\section*{1. Premises and conventions}

Set $\hbar=c=1$. The metric is $(+,-,-,-)$, so $p\cdot x=p^0t-\mathbf p\cdot\mathbf x$ and $\partial^2=\partial_t^2-\nabla^2$. A real scalar field $\phi$ of mass $m>0$, without self-interaction, couples linearly to a prescribed source $J$:
\begin{equation}
\mathcal L=\tfrac12\,\partial_\mu\phi\,\partial^\mu\phi-\tfrac12m^2\phi^2+J\phi .
\label{eq:L}
\end{equation}
The source is real, smooth and rapidly decreasing. Write $\tilde J(p)=\int d^4x\,e^{ip\cdot x}J(x)$ and $\omega_{\mathbf p}=\sqrt{\mathbf p^2+m^2}$.

The generating functional is
\begin{equation}
Z_0[J]=\int\mathcal D\phi\;e^{iS},\qquad
S=\int d^4x\,\Bigl(\mathcal L+\tfrac{i}{2}\epsilon\phi^2\Bigr),\qquad \epsilon>0 .
\label{eq:Zdef}
\end{equation}
It is defined in a periodic space-time box of volume $\Omega$, with $N$ Fourier modes retained. In the ratio $Z_0[J]/Z_0[0]$ take $N\to\infty$, then all sides of the box to infinity, then $\epsilon\to0^+$; the last limit is written $i0$.

The $\epsilon$ term replaces $m^2$ by $m^2-i\epsilon$. Each mode frequency acquires a negative imaginary part, so excited states are damped relative to the vacuum over long times. We use Feynman's path-integral representation of the vacuum amplitude,
\begin{equation}
\frac{Z_0[J]}{Z_0[0]}=\langle0|\,\mathrm T\exp\Bigl(i\int d^4x\,J(x)\hat\phi(x)\Bigr)|0\rangle ,
\label{eq:vac}
\end{equation}
where $\hat\phi$ is the free Heisenberg field, $|0\rangle$ its vacuum and $\mathrm T$ the time ordering.

\section*{2. The Gaussian integral}

Integrate the kinetic term by parts. Periodicity removes the boundary terms:
\begin{equation}
S=\int d^4x\,\Bigl(\tfrac12\phi K\phi+J\phi\Bigr),\qquad K=-\partial^2-m^2+i\epsilon .
\end{equation}
Choose real orthonormal modes $u_a$: the constant $\Omega^{-1/2}$, and $\sqrt{2/\Omega}\,\cos p\cdot x$ and $\sqrt{2/\Omega}\,\sin p\cdot x$ for each pair $\pm p$ of nonzero box momenta. They diagonalise $K$:
\begin{equation}
Ku_a=\lambda_au_a,\qquad \lambda_a=p_a^2-m^2+i\epsilon .
\end{equation}
Put $\phi=\sum_aq_au_a$ and $j_a=\int d^4x\,Ju_a$. The measure is $\prod_a dq_a$ times a constant independent of $J$, and
\begin{equation}
S=\sum_a\Bigl(\tfrac12\lambda_aq_a^2+j_aq_a\Bigr).
\end{equation}
Hence $Z_0[J]$ is a product of integrals of the form
\begin{equation}
I(j)=\int_{-\infty}^{\infty}dq\;e^{i\lambda q^2/2+ijq},\qquad \operatorname{Im}\lambda=\epsilon .
\end{equation}
The integrand has modulus $e^{-\epsilon q^2/2}$. The integral therefore converges, may be differentiated under the integral sign, and has no boundary terms. Integrating a total derivative gives
\begin{equation}
0=\int dq\,\frac{d}{dq}\,e^{i\lambda q^2/2+ijq}
=\int dq\,(i\lambda q+ij)\,e^{i\lambda q^2/2+ijq}
=\lambda I'(j)+ijI(j).
\end{equation}
The solution of this first-order equation is
\begin{equation}
I(j)=I(0)\exp\Bigl(-\frac12\,\frac{i}{\lambda}\,j^2\Bigr),\qquad
I(0)=\sqrt{\frac{2\pi}{-i\lambda}} .
\label{eq:mode}
\end{equation}
Here $I(0)$ is the Gauss integral with $\operatorname{Re}(-i\lambda)=\epsilon>0$, taken with the principal root. It is nonzero and cancels in the ratio:
\begin{equation}
\frac{Z_0[J]}{Z_0[0]}=\exp\Bigl(-\frac12\sum_a\frac{i}{\lambda_a}\,j_a^2\Bigr).
\end{equation}
The sum converges as $N\to\infty$, because $|\lambda_a|\ge\epsilon$ and $\sum_aj_a^2\le\int d^4x\,J^2$.

Insert the definition of $j_a$. The exponent becomes a double integral over $J(x)J(y)$ with kernel $\sum_a(i/\lambda_a)u_a(x)u_a(y)$. The cosine and sine modes of one pair $\pm p$ combine as
\begin{equation}
\frac2\Omega\cos p\cdot(x-y)=\frac1\Omega\Bigl(e^{-ip\cdot(x-y)}+e^{ip\cdot(x-y)}\Bigr),
\end{equation}
and $\Omega^{-1}\sum_p\to\int d^4p/(2\pi)^4$ for an infinite box. The result is
\begin{equation}
\boxed{\,Z_0[J]=Z_0[0]\exp\Bigl(-\frac12\int d^4x\,d^4y\;J(x)D_F(x-y)J(y)\Bigr)\,}
\label{eq:Z}
\end{equation}
with the Feynman propagator
\begin{equation}
D_F(x)=\int\frac{d^4p}{(2\pi)^4}\,e^{-ip\cdot x}\,\tilde D_F(p),\qquad
\tilde D_F(p)=\frac{i}{p^2-m^2+i0}.
\label{eq:DF}
\end{equation}

\section*{3. The propagator}

The substitution $p\to-p$ shows that $D_F(-x)=D_F(x)$. The operator $\partial^2+m^2$ multiplies the integrand of \eqref{eq:DF} by $m^2-p^2$, so
\begin{equation}
(\partial^2+m^2)D_F(x)=-i\delta^4(x).
\end{equation}
The poles in $p^0$ lie at $\omega_{\mathbf p}-i0$ and $-\omega_{\mathbf p}+i0$. For $t>0$ close the contour clockwise in the lower half-plane, around the first pole:
\begin{equation}
\int\frac{dp^0}{2\pi}\,\frac{i\,e^{-ip^0t}}{(p^0)^2-\omega_{\mathbf p}^2+i0}
=\frac{-2\pi i}{2\pi}\,\frac{i\,e^{-i\omega_{\mathbf p}t}}{2\omega_{\mathbf p}}
=\frac{e^{-i\omega_{\mathbf p}t}}{2\omega_{\mathbf p}} .
\end{equation}
The integral is even in $t$, so for both signs
\begin{equation}
D_F(x)=\int\frac{d^3p}{(2\pi)^3}\,\frac{e^{-i\omega_{\mathbf p}|t|+i\mathbf p\cdot\mathbf x}}{2\omega_{\mathbf p}} .
\end{equation}
The convergence factor in \eqref{eq:Zdef} has thus fixed the boundary condition: positive frequencies for $t>0$, negative frequencies for $t<0$.

\section*{4. Wick's theorem}

Functional derivatives obey $\delta J(y)/\delta J(x)=\delta^4(x-y)$. In \eqref{eq:vac} each operation $-i\,\delta/\delta J(x)$ inserts one factor $\hat\phi(x)$ under the time ordering. As distributions, the $n$-point functions are
\begin{equation}
G_n\equiv\langle0|\mathrm T\,\hat\phi(x_1)\cdots\hat\phi(x_n)|0\rangle
=\frac{(-i)^n}{Z_0[0]}\,\frac{\delta^nZ_0[J]}{\delta J(x_1)\cdots\delta J(x_n)}\bigg|_{J=0}.
\end{equation}
Expand \eqref{eq:Z}:
\begin{equation}
\frac{Z_0[J]}{Z_0[0]}=\sum_{k=0}^\infty\frac{(-1)^k}{2^kk!}\Bigl(\int d^4x\,d^4y\;J(x)D_F(x-y)J(y)\Bigr)^k .
\end{equation}
Taking $n$ derivatives at $J=0$ selects the term of degree $n$: lower degrees are annihilated, and higher degrees retain a factor $J$. All degrees are even, so $G_n=0$ for odd $n$.

Let $n=2k$ and abbreviate $D_{ab}=D_F(x_a-x_b)$. The product rule assigns the $2k$ points to the $2k$ factors $J$ in all $(2k)!$ ways. With $\tau$ running over the permutations of the labels,
\begin{equation}
G_{2k}=\frac{(-i)^{2k}(-1)^k}{2^kk!}\sum_\tau D_{\tau(1)\tau(2)}\cdots D_{\tau(2k-1)\tau(2k)} .
\end{equation}
The phase is $(-i)^{2k}(-1)^k=1$.

A pairing is a partition of the labels into $k$ unordered pairs. Each pairing arises from $2^kk!$ permutations: $k!$ orders of the pairs, and two orders within each pair. These permutations give equal products, since $D_{ab}=D_{ba}$. Their number cancels the denominator, which leaves Wick's theorem for vacuum expectation values:
\begin{equation}
\boxed{\,G_{2k}=\sum_{\text{pairings}}\ \prod_{\text{pairs }(a,b)}D_F(x_a-x_b),\qquad G_{2k+1}=0\,}
\label{eq:wick}
\end{equation}
The number of pairings is
\begin{equation}
\frac{(2k)!}{2^kk!}=(2k-1)(2k-3)\cdots1=(n-1)!! ,
\end{equation}
because $2^kk!$ is the product of the even factors in $(2k)!$. For $n=2,4,6$ there are $1$, $3$ and $15$ terms. In particular
\begin{equation}
G_2=D_{12},\qquad G_4=D_{12}D_{34}+D_{13}D_{24}+D_{14}D_{23}.
\end{equation}
The first relation identifies the kernel of \eqref{eq:Z} with the time-ordered two-point function. By \eqref{eq:wick} it determines every $G_n$.

\section*{5. Energy of a static source}

Switch a real, smooth, rapidly decreasing profile $\rho(\mathbf x)$ on and off slowly:
\begin{equation}
J(t,\mathbf x)=h(t/T)\,\rho(\mathbf x).
\end{equation}
The function $h(u)$ is real, smooth and rapidly decreasing, with $h(0)=1$; the time $T$ sets the duration. Then $\tilde J(p)=T\,\tilde h(Tp^0)\,\tilde\rho(\mathbf p)$, where $\tilde h(s)=\int du\,e^{isu}h(u)$ and $\tilde\rho(\mathbf p)=\int d^3x\,e^{-i\mathbf p\cdot\mathbf x}\rho(\mathbf x)$.

For real $J$ we have $\tilde J(-p)=\tilde J(p)^*$, and the exponent of \eqref{eq:Z} reads
\begin{equation}
\ln\frac{Z_0[J]}{Z_0[0]}=-\frac i2\int\frac{d^4p}{(2\pi)^4}\,\frac{|\tilde J(p)|^2}{p^2-m^2+i0}.
\end{equation}
Substitute $s=Tp^0$:
\begin{equation}
\frac1T\ln\frac{Z_0[J]}{Z_0[0]}=-\frac i2\int\frac{ds}{2\pi}\,|\tilde h(s)|^2\int\frac{d^3p}{(2\pi)^3}\,
\frac{|\tilde\rho(\mathbf p)|^2}{s^2/T^2-\omega_{\mathbf p}^2+i0}.
\end{equation}
The poles lie at $|s|=T\omega_{\mathbf p}\ge Tm$. Since $\tilde h$ and its derivatives fall faster than any power, the region $|s|>Tm/2$, poles included, contributes zero in the limit $T\to\infty$. In the remaining region the denominator is bounded away from zero and tends to $-\omega_{\mathbf p}^2$. Dominated convergence and Parseval's theorem give
\begin{equation}
\lim_{T\to\infty}\frac1T\ln\frac{Z_0[J]}{Z_0[0]}=-iE[\rho]\int du\,h(u)^2,
\label{eq:phase}
\end{equation}
where
\begin{equation}
E[\rho]=-\frac12\int\frac{d^3p}{(2\pi)^3}\,\frac{|\tilde\rho(\mathbf p)|^2}{\mathbf p^2+m^2}.
\label{eq:E}
\end{equation}

To identify $E[\rho]$, take the Hamiltonian of \eqref{eq:L} with $J=\rho$ and canonical momentum $\Pi=\partial_t\phi$:
\begin{equation}
H=\int d^3x\,\Bigl(\tfrac12\Pi^2+\tfrac12(\nabla\phi)^2+\tfrac12m^2\phi^2-\rho\phi\Bigr).
\end{equation}
Write $\phi=\phi_c+\chi$, with the classical field $\phi_c$ solving $(-\nabla^2+m^2)\phi_c=\rho$. After an integration by parts the terms linear in $\chi$ cancel. The terms free of $\chi$ and $\Pi$ are $\tfrac12\int\rho\phi_c-\int\rho\phi_c$. With $H_0$ the source-free Hamiltonian,
\begin{equation}
H=H_0[\chi,\Pi]-\frac12\int d^3x\,\rho\,\phi_c=H_0[\chi,\Pi]+E[\rho],
\end{equation}
where the last step uses $\tilde\phi_c=\tilde\rho/(\mathbf p^2+m^2)$. The shift preserves the canonical commutators, so the spectrum is the free one displaced by $E[\rho]$. Thus $E[\rho]$ is the change of the ground-state energy. Since $E[h\rho]=h^2E[\rho]$, equation \eqref{eq:phase} states that the vacuum amplitude accumulates, to leading order in $T$, the adiabatic phase $-\int dt\,E[h(t/T)\rho]$.

\section*{6. The Yukawa energy}

In position space \eqref{eq:E} is
\begin{equation}
E[\rho]=-\frac12\int d^3x\,d^3y\;\rho(\mathbf x)\,Y(|\mathbf x-\mathbf y|)\,\rho(\mathbf y),\qquad
Y(r)=\int\frac{d^3p}{(2\pi)^3}\,\frac{e^{i\mathbf p\cdot\mathbf r}}{\mathbf p^2+m^2}.
\end{equation}
Let $\kappa=|\mathbf p|$. The angular integral of $e^{i\mathbf p\cdot\mathbf r}$ is $4\pi\sin(\kappa r)/(\kappa r)$. The remaining integrand is even in $\kappa$, so
\begin{equation}
Y(r)=\frac1{2\pi^2r}\int_0^\infty d\kappa\,\frac{\kappa\sin\kappa r}{\kappa^2+m^2}
=\frac1{4\pi^2ir}\int_{-\infty}^\infty d\kappa\,\frac{\kappa\,e^{i\kappa r}}{\kappa^2+m^2}.
\end{equation}
For $r>0$ Jordan's lemma allows closing the contour in the upper half-plane. The pole $\kappa=im$ has residue $e^{-mr}/2$, hence
\begin{equation}
Y(r)=\frac{e^{-mr}}{4\pi r}.
\end{equation}

Now take two sources held a distance $r=|\mathbf r|$ apart, with $\mathbf r=\mathbf x_1-\mathbf x_2$:
\begin{equation}
\rho(\mathbf x)=g_1\delta_\sigma(\mathbf x-\mathbf x_1)+g_2\delta_\sigma(\mathbf x-\mathbf x_2).
\end{equation}
Here $\delta_\sigma$ is the normalised Gaussian of width $\sigma$, with transform $e^{-\sigma^2\mathbf p^2/2}$. The couplings $g_1,g_2$ are real and dimensionless. Then
\begin{equation}
|\tilde\rho(\mathbf p)|^2=e^{-\sigma^2\mathbf p^2}\bigl(g_1^2+g_2^2+2g_1g_2\cos\mathbf p\cdot\mathbf r\bigr).
\end{equation}
In \eqref{eq:E} the terms in $g_1^2$ and $g_2^2$ give self-energies, finite for $\sigma>0$ and independent of $r$. They drop out when the energy is measured from infinite separation. In the cross term the factor $2$ cancels the factor $\tfrac12$:
\begin{equation}
V_\sigma(r)=-g_1g_2\int\frac{d^3p}{(2\pi)^3}\,\frac{e^{-\sigma^2\mathbf p^2}\,e^{i\mathbf p\cdot\mathbf r}}{\mathbf p^2+m^2}.
\end{equation}
This integral is $Y$ convolved with a normalised Gaussian of width $\sqrt2\,\sigma$. The function $Y$ is integrable over space and continuous for $r>0$, so the point-source limit $\sigma\to0$ is
\begin{equation}
\boxed{\,V(r)=-g_1g_2\,\frac{e^{-mr}}{4\pi r}\,}
\label{eq:V}
\end{equation}
The radial force is
\begin{equation}
F_r=-\frac{dV}{dr}=-g_1g_2\,\frac{(1+mr)\,e^{-mr}}{4\pi r^2}.
\label{eq:F}
\end{equation}
It is attractive for $g_1g_2>0$ and repulsive for $g_1g_2<0$. No expansion in the couplings was made. Equations \eqref{eq:V} and \eqref{eq:F} hold for any real $g_1,g_2$ under the premises used: a free field with $m>0$, linear coupling, and prescribed static point sources at $r>0$.

\section*{7. Numerical illustration}

Take a model neutral scalar with the pion mass, given as $mc^2=135$ MeV, and two static sources at $r=1$ fm. The couplings are assumed model parameters, $g_1=1$ and $g_2=1$. Restoring $\hbar$ and $c$ in \eqref{eq:V} and \eqref{eq:F},
\begin{equation}
V=-g_1g_2\,\frac{\hbar c}{4\pi r}\,e^{-r/\ell},\qquad
F_r=\frac Vr\Bigl(1+\frac r\ell\Bigr),\qquad
\ell=\frac{\hbar c}{mc^2}.
\end{equation}
With $\hbar c=197.3$ MeV fm the range is $\ell=1.46$ fm. Thus $r/\ell=0.684$ and $e^{-r/\ell}=0.505$, while $\hbar c/(4\pi r)=15.7$ MeV. The interaction energy and the attractive force of the model are
\begin{equation}
V= -7.92\ \text{MeV},\qquad F_r= -13.3\ \text{MeV/fm}.
\end{equation}

Compared with the Coulomb form $g_1g_2\hbar c/(4\pi r)$, the magnitude $-V$ of the Yukawa energy is smaller by the factor $e^{-r/\ell}$; the figure shows both against $r$ on logarithmic axes, for $mc^2=135$ MeV, $g_1=1$ and $g_2=1$. For $r\ll\ell$ the curves nearly coincide and fall as $1/r$. At the range $\ell=1.46$ fm their ratio is $1/e$, and beyond it the mass of the field cuts the interaction off exponentially.

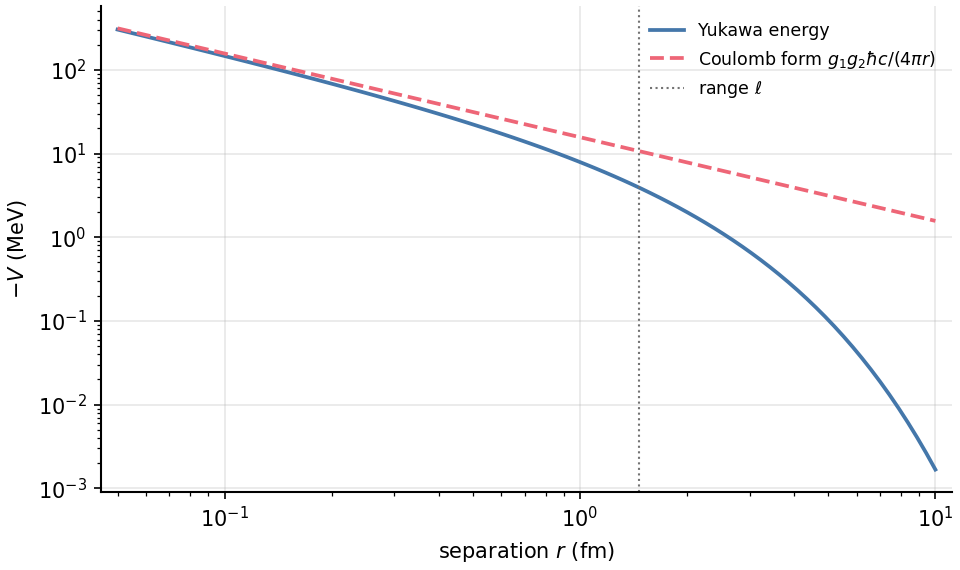

